ELASTIC PENALTY OF A CRYSTALLITE IN AN AMORPHOUS MATRIX

Result

A coherent spherical crystallite with free volume strain v and bulk modulus κ, in a large glass matrix of shear modulus G, stores together with its matrix the elastic energy

w = 2κG v²/(3κ + 4G)

per unit crystallite volume. The driving force for crystallisation drops from g to g − w.

1. Premises and conventions

P1. A sphere of glass of radius R transforms into crystal. R is measured before the transformation. Volumes and areas refer to this state: V = 4πR³/3, area 4πR².

P2. Cut free of the matrix, the crystallite would change its volume by the fraction v, equally in all directions. For small strain the free linear strain is ε = v/3. A crystal denser than its glass has v < 0.

P3. Both phases are isotropic and linearly elastic, with positive isothermal moduli. Crystallite: bulk modulus κ, shear modulus G_c. Matrix: bulk modulus κ_m, shear modulus G.

P4. The interface is coherent: displacement and traction are continuous across it. No flow or diffusion relaxes the misfit.

P5. The matrix is infinite, stress-free before the transformation and free of load at infinity. Temperature is fixed.

Displacement u is radial, positive outwards, and measured from the untransformed glass. Tensile stress is positive.

2. Form of the displacement field

The problem is spherically symmetric, so try u = u(r). The strains are

e_r = du/dr,  e_θ = e_φ = u/r,

and the dilatation is θ = du/dr + 2u/r.

Hooke's law in the matrix:

σ_r = κ_m θ + 2G(du/dr − θ/3)
σ_θ = κ_m θ + 2G(u/r − θ/3)

Substitute du/dr = θ − 2u/r in the first line:

σ_r = (κ_m + 4G/3)θ − 4G u/r

Radial force balance is

dσ_r/dr + 2(σ_r − σ_θ)/r = 0.

Its two terms are

dσ_r/dr = (κ_m + 4G/3) dθ/dr − 4G(du/dr − u/r)/r
2(σ_r − σ_θ)/r = 4G(du/dr − u/r)/r

The terms in G(du/dr − u/r) cancel. What remains is dθ/dr = 0, so θ is constant. Since θ = (1/r²) d(r²u)/dr, one integration gives

u = ar + b/r².

In the crystallite, stress comes from the total strain minus ε. The uniform ε adds the same constant, −3κε, to σ_r and σ_θ. This constant drops out of the force balance, so u has the same form there.

Conditions at the two ends:
- Centre: u must stay finite, so b = 0 and u = Ar for r < R.
- Infinity: σ_r → 3κ_m a must vanish, so a = 0 and u = b/r² for r > R.

Continuity of u at r = R gives b = AR³.

3. Amplitude from the traction balance

Crystallite: the elastic strain is A − ε in every direction, hence the stress is hydrostatic,

σ_c = 3κ(A − ε).

G_c does not enter, because there is no shear strain.

Matrix: with u = AR³/r²,

e_r = −2AR³/r³,  e_θ = e_φ = AR³/r³,  θ = 0.

κ_m does not enter, because there is no dilatation. At the interface σ_r = 2G e_r = −4GA.

Equal tractions:

3κ(A − ε) = −4GA
A = 3κε/(3κ + 4G)
A − ε = −4Gε/(3κ + 4G)

This field satisfies force balance and all boundary conditions. By Kirchhoff's uniqueness theorem for linear elasticity with positive moduli, it gives the stress state of the problem.

The stress in the crystallite, with ε = v/3, is

σ_c = −4κGv/(3κ + 4G).

For v < 0 the crystallite is under tension: the matrix holds it larger than its free size.

4. Stored energy

Crystallite. The elastic dilatation is 3(A − ε), so the energy per unit volume is

w_c = (κ/2)[3(A − ε)]² = (9/2)κ(A − ε)².

Matrix. With θ = 0 the energy density is G(e_r² + e_θ² + e_φ²):

G(4 + 1 + 1)A²R⁶/r⁶ = 6GA²R⁶/r⁶

Integrate over the matrix:

∫ from R to ∞ of (6GA²R⁶/r⁶) 4πr² dr = 24πGA²R⁶ · 1/(3R³) = 8πGA²R³

Divide by V = 4πR³/3:

w_m = 6GA².

Sum. Insert A and A − ε:

w = w_c + w_m
  = [72κG² + 54κ²G] ε²/(3κ + 4G)²
  = 18κG(4G + 3κ) ε²/(3κ + 4G)²
  = 18κG ε²/(3κ + 4G)

With ε² = v²/9:

w = 2κG v²/(3κ + 4G).

Dividing by the transformed volume instead of V changes w by a relative amount of order v, hence by a term of order v³. The result stands to order v².

5. Checks and consequences

Energy minimum. Treat A as free in w(A) = (9/2)κ(A − ε)² + 6GA². Setting dw/dA = 0 gives

9κ(A − ε) + 12GA = 0,

which is three times the traction balance. The second derivative, 9κ + 12G, is positive, so the equilibrium amplitude minimises the energy.

Work check. Comparison of σ_c with w gives w = −σ_c v/2.

Energy shares. Dividing by w:

w_c/w = 4G/(3κ + 4G),  w_m/w = 3κ/(3κ + 4G).

Limits.
- G → 0: w → 0. A matrix without shear stiffness stores nothing.
- G → ∞: w → κv²/2. The crystallite is held at its original volume.
- κ → ∞: w → 2Gv²/3. The matrix takes up the whole misfit.

Sign and size. w depends on v², so expansion and contraction of equal magnitude cost the same. R has cancelled, so the elastic energy Vw scales with volume, like the driving force.

6. Reduced driving force and nucleation barrier

Further premises:

P6. Transformation of glass into stress-free crystal releases the free energy g > 0 per unit reference volume.

P7. The interface costs γ > 0 per unit reference area, independent of R and of strain.

Build the nucleus in steps: cut out the sphere, let it crystallise freely, strain it to fit, rejoin it, and let both phases reach elastic equilibrium. Free energy is a state function, so the total change is independent of this path. No external load does work. The total is

Φ(R) = −(4π/3)R³(g − w) + 4πR²γ.

The effective driving force is therefore g − w. Differentiate:

dΦ/dR = 4πR[2γ − (g − w)R]

Case g ≤ w: the derivative is positive for every R > 0. Growth of the coherent sphere raises Φ at every size.

Case g > w: the derivative changes from positive to negative at

R* = 2γ/(g − w),

so Φ has a maximum there. Its height is

Φ* = 4πγR*² − (4π/3)(g − w)R*³
   = 16πγ³/(g − w)² − 32πγ³/[3(g − w)²]
   = 16πγ³/[3(g − w)²]

With w = 0 the same formulas give R₀ = 2γ/g and Φ₀ = 16πγ³/(3g²). Hence

R*/R₀ = 1/(1 − w/g),  Φ*/Φ₀ = 1/(1 − w/g)².

7. Illustration: model AgInSbTe nucleus in its glass

Take a model nucleus at 450 K. All material parameters are assumed, so the results belong to the model:

κ = 40 GPa (assumed)
G = 12 GPa (assumed)
v = −0.06 (assumed)
g = 1.5 × 10⁸ J/m³ (assumed)
γ = 0.06 J/m² (assumed)

Elastic penalty:

w = 2κGv²/(3κ + 4G) = 2.06 × 10⁷ J/m³

This is 13.7 % of g. The remaining driving force is g − w = 1.29 × 10⁸ J/m³.

The stress in the crystallite is σ_c = 0.686 GPa, a tension.

Effect on nucleation:

Quantity | without strain | with strain
Critical radius (nm) | 0.800 | 0.927
Barrier (eV) | 1.00 | 1.35

The elastic term raises the barrier by 0.344 eV. At 450 K this multiplies the Boltzmann factor exp(−Φ*/k_BT) of the critical nucleus by 1.4 × 10⁻⁴.

Compared with the nucleus without strain, the coherent nucleus has to pass a higher maximum of Φ(R), and it does so at a larger radius. Both curves use g = 1.5 × 10⁸ J/m³ and γ = 0.06 J/m²; the strained one also includes the penalty w for the values of κ, G and v assumed above. The curves nearly coincide at small R and separate as R grows, because the elastic term scales with volume.

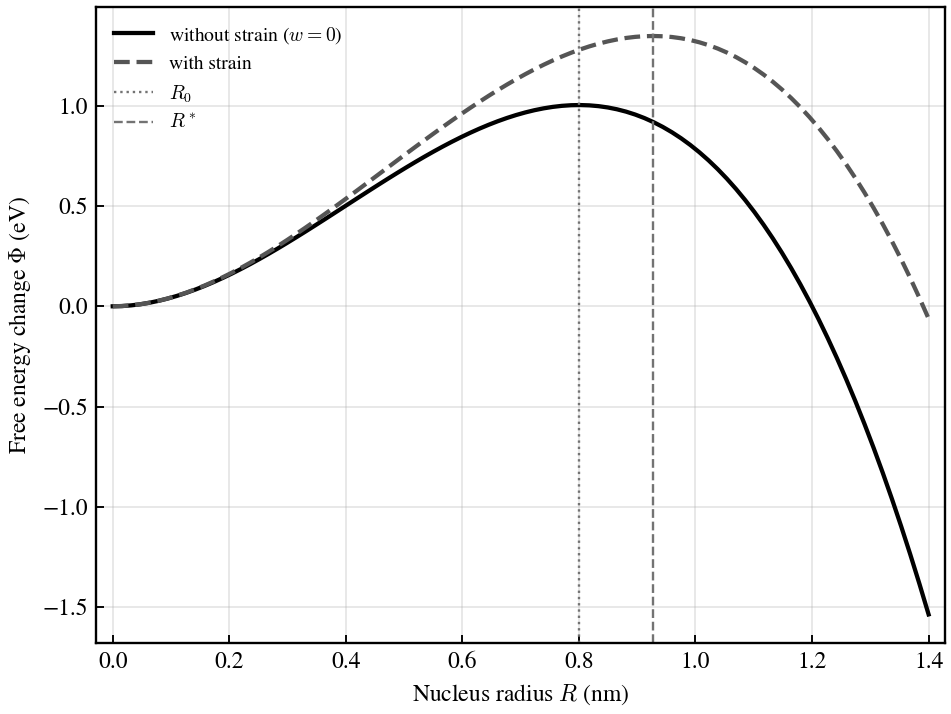

